# Névot–Croce factor of a graded or finely rough interface

## 1. Premises and conventions

- Time factor $e^{-i\omega t}$. The axis $z$ points from medium 1 (vacuum) into medium 2 (an absorbing or transparent half-space). Both are non-magnetic and isotropic.
- Plane wave of vacuum wavenumber $k_0=2\pi/\lambda$, grazing angle $\theta$ measured from the surface, plane of incidence $xz$, electric field along $y$ (s polarisation).
- The lateral wavenumber is $K=k_0\cos\theta$. With permittivities $\varepsilon_1=1$ and $\varepsilon_2$, the normal wavenumbers are
$$k_j=\sqrt{k_0^2\varepsilon_j-K^2},\qquad \operatorname{Im}k_j\ge 0 .$$
Here $k_1=k_0\sin\theta$ is real and positive. If $k_2$ is real, it is taken positive.
- Contrast: $\Delta=k_2^2-k_1^2=k_0^2(\varepsilon_2-\varepsilon_1)$. It does not depend on $K$.
- Graded interface: $\varepsilon$ depends on $z$ alone and follows an error function of rms width $\sigma$,
$$\varepsilon(z)=\varepsilon_1+(\varepsilon_2-\varepsilon_1)F(z),\qquad F(z)=\tfrac12\left[1+\operatorname{erf}\frac{z}{\sigma\sqrt2}\right].$$
Thus $F'$ is a normalised Gaussian of variance $\sigma^2$ centred at $z=0$. This centre is the phase reference for $r$.
- Small width: $k_1\sigma\ll1$ and $|k_2|\sigma\ll1$. Orders $O(\sigma^n)$ are meant at fixed $k_1,k_2$.

**Claim.**
$$\boxed{\,r=r_F\,e^{-2k_1k_2\sigma^2}+O(\sigma^3)\,},\qquad r_F=\frac{k_1-k_2}{k_1+k_2}.$$

## 2. The sharp interface

Write $E_y=\psi(z)e^{iKx}$. Maxwell's equations for s polarisation give
$$\psi''+k^2(z)\psi=0,\qquad k^2(z)=k_1^2+\Delta F(z). \tag{1}$$

Replace $F$ by the unit step $\Theta(z)$ and call the squared wavenumber $k_s^2(z)$. The solution for unit incident amplitude is
$$\psi_0=\begin{cases}e^{ik_1z}+r_Fe^{-ik_1z}, & z<0\\ t_Fe^{ik_2z}, & z>0.\end{cases}$$
Continuity of $\psi_0$ and $\psi_0'$ requires $1+r_F=t_F$ and $k_1(1-r_F)=k_2t_F$. Hence $r_F$ is as stated and $t_F=2k_1/(k_1+k_2)$. A combination needed below is
$$\frac{\Delta\,t_F^2}{2k_1}=\frac{2k_1(k_2-k_1)(k_2+k_1)}{(k_1+k_2)^2}=-2k_1r_F. \tag{2}$$

## 3. An identity for the change of reflection

Let $a(z)$ satisfy
$$a''+k_s^2a=-S(z),$$
with $S$ concentrated near $z=0$. Let $a\to e^{ik_1z}+re^{-ik_1z}$ on the far left and $a\propto e^{ik_2z}$ on the far right. Then
$$(\psi_0a'-\psi_0'a)'=\psi_0a''-\psi_0''a=-\psi_0S .$$
On the far right both functions are proportional to $e^{ik_2z}$, so the bracket vanishes. On the far left it equals $2ik_1(r_F-r)$. Integration over all $z$ gives
$$r-r_F=\frac{i}{2k_1}\int_{-\infty}^{\infty}\psi_0\,S\,dz. \tag{3}$$

For the graded interface, (1) has this form with $a=\psi$ and
$$S=\Delta\,G\,\psi,\qquad G(z)=F(z)-\Theta(z). \tag{4}$$

## 4. Moments of the profile

$G$ is odd, so its even moments vanish. In particular $\int G\,dz=0$. Integration by parts moves the derivative onto $G$; the delta function in $G'$ sits at $z=0$, where the powers of $z$ vanish:
$$\int zG\,dz=-\frac12\int z^2F'\,dz=-\frac{\sigma^2}{2}, \tag{5}$$
$$\int z|z|G\,dz=-\frac13\int|z|^3F'\,dz=-\frac23\sqrt{\frac2\pi}\,\sigma^3. \tag{6}$$

## 5. Second order in $\sigma$

**The field stays close to $\psi_0$.** The coefficients in (1) and in the sharp problem differ by $\Delta G$, and $\int|G|dz=O(\sigma)$. Integrate both outgoing solutions from the right: by Grönwall's inequality, the solutions and their slopes differ by $O(\sigma)$ near the interface. Their incident amplitudes then differ by $O(\sigma)$ too. The sharp one is $(k_1+k_2)/(2k_1)\neq0$ per unit transmitted amplitude, so normalising to unit incidence is allowed. Therefore
$$\psi(0)=t_F+O(\sigma),\qquad \psi'(0)=ik_2t_F+O(\sigma).$$

**Product in the layer.** For $|z|$ of order $\sigma$,
$$\psi_0\psi=t_F\psi(0)+2ik_2t_F^2\,z+O(\sigma^2).$$
The constant drops out because $\int G\,dz=0$. The remainder contributes $O(\sigma^3)$, since the layer has width of order $\sigma$. With (5),
$$\int G\psi_0\psi\,dz=-ik_2t_F^2\sigma^2+O(\sigma^3).$$

**Insert in (3)** and use (2):
$$r-r_F=\frac{i\Delta}{2k_1}\left(-ik_2t_F^2\sigma^2\right)+O(\sigma^3)
=\frac{\Delta t_F^2}{2k_1}k_2\sigma^2+O(\sigma^3)=-2k_1k_2\sigma^2\,r_F+O(\sigma^3).$$
Since $e^{-x}=1-x+O(x^2)$ with $x=2k_1k_2\sigma^2$, this is the claim.

**Why an exponential.** The second-order result fixes the exponent but not the function. Weak contrast fixes the function as well. To first order in $\Delta$, put $k_2\to k_1$ and $\psi_0\psi\to e^{2ik_1z}$ in the integral:
$$r-r_F=\frac{i\Delta}{2k_1}\int Ge^{2ik_1z}dz=-\frac{\Delta}{4k_1^2}\left(e^{-2k_1^2\sigma^2}-1\right).$$
The last step is one integration by parts and the Fourier transform of a Gaussian. In the same order $r_F=-\Delta/(4k_1^2)$, so $r=r_Fe^{-2k_1^2\sigma^2}$ for any $\sigma$. The exponential with $k_1k_2$ reproduces this limit and the second-order result at arbitrary contrast.

## 6. The next term

The reflectance depends on the real part of the exponent, which is small if $k_2$ is mostly imaginary. The $\sigma^3$ term is then needed to judge the result.

**Field difference.** Let $d=\psi-\psi_0$, so $d''+k_s^2d=-\Delta G\psi$. Multiply by $w=e^{-ik_1z}$ for $z<0$ and by $v=e^{ik_2z}$ for $z>0$. Since $d$ is outgoing on both sides,
$$w(d'+ik_1d)=-\Delta\int_{-\infty}^{z}Gw\psi\,dz',\qquad v(d'-ik_2d)=\Delta\int_z^{\infty}Gv\psi\,dz'.$$
Subtract at $z=0$:
$$i(k_1+k_2)d(0)=-\Delta\left[\int_{-\infty}^0Gw\psi\,dz+\int_0^\infty Gv\psi\,dz\right]=O(\sigma^2),$$
because $w\psi$ and $v\psi$ equal $\psi(0)$ up to $O(z)$ and $\int G\,dz=0$. Thus $d=O(\sigma^2)$ in the layer, and
$$d'(z)=-\Delta t_F\,g(z)+O(\sigma^2),\qquad g(z)=\int_{-\infty}^zG\,dz'.$$

**Two integrals.** Split $\int G\psi_0\psi\,dz=\int G\psi_0^2\,dz+\int G\psi_0d\,dz$.

1. Around $z=0$, $\psi_0=t_F(1+ik_2z-\tfrac12k_s^2z^2+\dots)$ with $k_s^2=\tfrac12(k_1^2+k_2^2)+\tfrac12\Delta\operatorname{sgn}z$. The odd part of $\psi_0^2$ is $t_F^2(2ik_2z-\tfrac12\Delta z|z|)$ up to third order. With (5) and (6),
$$\int G\psi_0^2dz=t_F^2\left[-ik_2\sigma^2+\frac{\Delta}{3}\sqrt{\frac2\pi}\sigma^3\right]+O(\sigma^4).$$
2. With $G=g'$ and $g(\pm\infty)=0$,
$$\int G\psi_0d\,dz=-t_F\int g\,d'\,dz+O(\sigma^4)=\Delta t_F^2\int g^2dz+O(\sigma^4).$$

**The constant.** Let $s=|z|/\sigma$, $\varphi(s)=e^{-s^2/2}/\sqrt{2\pi}$ and $Q(s)=\int_s^\infty\varphi\,ds'$. Then $g=\sigma(\varphi-sQ)$. Parts integration, with $\varphi'=-s\varphi$ and $Q'=-\varphi$, gives over $0<s<\infty$
$$\int\varphi^2=\frac{1}{4\sqrt\pi},\quad \int s\varphi Q=\frac{\varphi(0)}2-\frac1{4\sqrt\pi},\quad \int s^2Q^2=\frac{2\varphi(0)}3-\frac{5}{12\sqrt\pi}.$$
Hence
$$\int g^2dz=2\sigma^3\left[\frac1{3\sqrt\pi}-\frac{\varphi(0)}3\right]=\sigma^3\left[\frac{2}{3\sqrt\pi}-\frac13\sqrt{\frac2\pi}\right].$$
The terms with $\sqrt{2/\pi}$ cancel in the sum. With (2) and (3),
$$r=r_F\left[1-2k_1k_2\sigma^2-2iC\,k_1\Delta\,\sigma^3+O(\sigma^4)\right],\qquad C=\frac{2}{3\sqrt\pi}. \tag{7}$$

## 7. Reflectance

Let $k_2=k_2'+ik_2''$, $R=|r|^2$ and $R_F=|r_F|^2$, with $r_F\ne0$. The boxed factor alone gives
$$\frac{R}{R_F}=e^{-4k_1k_2'\sigma^2},\qquad \arg\frac{r}{r_F}=-2k_1k_2''\sigma^2. \tag{8}$$
If medium 2 is transparent and the wave is totally reflected, $k_2'=0$: the factor is a pure phase. With absorption, $k_2'>0$ and a loss appears.

Since $k_1$ is real, $\operatorname{Im}\Delta=2k_2'k_2''$. Equation (7) then yields
$$\ln\frac R{R_F}=-4k_1k_2'\sigma^2\left(1-2Ck_2''\sigma\right)+O(\sigma^4). \tag{9}$$
The relative correction to the leading loss is $2Ck_2''\sigma$.

## 8. Finely rough interface

**Premises.** The media meet abruptly at $z=h(x)$, with grooves along $y$, so s polarisation is preserved. Let $h=\sum_qh_qe^{iqx}$ be periodic, real, of zero mean, with finitely many harmonics and variance $\sigma^2=\sum_q|h_q|^2$. Expand to second order in $h$ at fixed $q$; afterwards let every $|q|$ in the sum grow.

**Averaged equation.** The field obeys $\nabla^2E+k_0^2\varepsilon E=0$. Angle brackets denote the average over one period. The specular part $a(z)=\langle Ee^{-iKx}\rangle$ satisfies the equation of Section 3 with
$$S=\Delta\left\langle[\Theta(z-h)-\Theta(z)]\,E\,e^{-iKx}\right\rangle .$$
For any smooth $f$, $\int[\Theta(z-h)-\Theta(z)]f\,dz=-\int_0^hf\,dz$. So (3) becomes
$$r-r_F=-\frac{i\Delta}{2k_1}\left\langle\int_0^h\psi_0\,E\,e^{-iKx}dz\right\rangle. \tag{10}$$

**First-order field.** Write $E=\psi_0e^{iKx}+E_1+O(h^2)$. To first order the source is a sheet at $z=0$:
$$\nabla^2E_1+(k_s^2+K^2)E_1=\Delta\,h\,t_F\,e^{iKx}\,\delta(z).$$
Let $k_{jq}=\sqrt{k_0^2\varepsilon_j-(K+q)^2}$ with the branch of Section 1. The component $e^{i(K+q)x}$ has amplitude $A_q$ at $z=0$ and leaves on both sides. Its slope jumps by $i(k_{1q}+k_{2q})A_q=\Delta h_qt_F$. Because $k_{2q}^2-k_{1q}^2=\Delta$,
$$A_q=-i(k_{2q}-k_{1q})\,t_F\,h_q .$$

**Second order.** In (10), $\int_0^h\psi_0^2dz=t_F^2(h+ik_2h^2)+O(h^3)$ and $\langle h\rangle=0$. The part with $E_1$ gives $t_F\sum_qA_qh_{-q}$, where $h_{-q}=h_q^*$. With (2),
$$\boxed{\,r=r_F\left\{1-2k_1\left[k_2\sigma^2-\sum_q(k_{2q}-k_{1q})|h_q|^2\right]\right\}+O(h^3)\,} \tag{11}$$

**Two limits.**

- Fine roughness, every $|q|\to\infty$: $k_{2q}-k_{1q}=\Delta/(k_{1q}+k_{2q})\to0$. The bracket tends to $k_2\sigma^2$, and the factor is $1-2k_1k_2\sigma^2$, as for the graded interface. To this order the height distribution enters through its variance.
- Slow roughness, every $q\to0$: $k_{2q}-k_{1q}\to k_2-k_1$. The bracket tends to $k_1\sigma^2$, and the factor becomes $1-2k_1^2\sigma^2$.

## 9. Illustration: grazing-incidence collector shell

Take $\lambda=$ 13.5 nm and $\theta=$ 10°. The Ru coating of the shell is represented by a flat, thick model medium with refractive index $n=1-\delta+i\beta$, with assumed $\delta=$ 0.11 and $\beta=$ 0.017. The graded surface has an assumed width $\sigma=$ 0.5 nm. The results belong to this model and are not data for Ru.

1. Wavenumbers: $k_1=$ 0.0808 nm⁻¹, $k_2'=$ 0.0166 nm⁻¹, $k_2''=$ 0.197 nm⁻¹. The expansion parameters are $k_1\sigma=$ 0.0404 and $|k_2|\sigma=$ 0.0989.
2. Sharp interface: $R_F=$ 0.88878.
3. Névot–Croce factor (8): $R/R_F=$ 0.998657, so $R=$ 0.88759. The phase changes by −0.00796 rad.
4. The loss $1-R/R_F$ is 0.00134 from (8). The correction $2Ck_2''\sigma$ in (9) is 0.0741, which lowers the loss to 0.00124.
5. Direct check. Equations (1) and (4) are equivalent to
$$\psi(z)=\psi_0(z)+\frac{i\Delta}{2k_1}\int\phi(z_<)\psi_0(z_>)G(z')\psi(z')dz'.$$
Here $z_<$ and $z_>$ are the smaller and larger of $z,z'$, and $\phi$ is the sharp-interface solution equal to $e^{-ik_1z}$ for $z<0$. One iteration, with $\psi_0$ for $\psi$ under the integral, on 100 midpoints in $|z|<6\sigma$, followed by (3), gives a loss of 0.00125. This is closer to (9) than to (8).
6. Slow roughness of the same $\sigma$ would give a leading specular loss $4k_1^2\sigma^2=$ 0.00653. It exceeds the leading Névot–Croce loss by the factor $k_1/k_2'=$ 4.86.

For this model shell the graded interface mainly shifts the phase of the reflected wave; the small loss of reflectance comes from the real part of $k_2$.

Slow roughness costs more specular reflectance than a graded interface of the same $\sigma$ at every grazing angle plotted; the curves show the leading losses for the model shell, with $\lambda=$ 13.5 nm, $\sigma=$ 0.5 nm, $\delta=$ 0.11 and $\beta=$ 0.017 held fixed. On the logarithmic scale the gap is widest somewhat below the marked angle of 27.1°, the critical angle of the same medium without absorption. Above it the gap narrows, as $k_2'$ rises towards $k_1$.

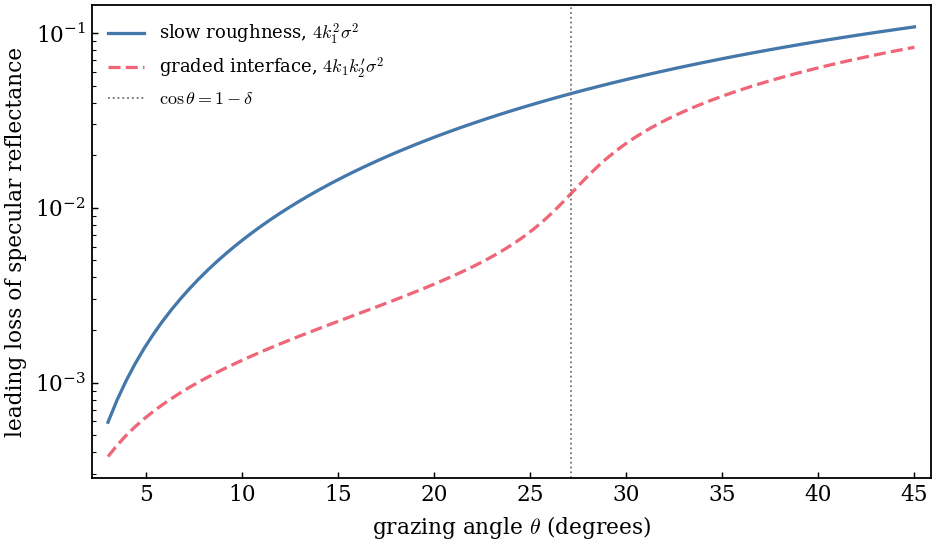

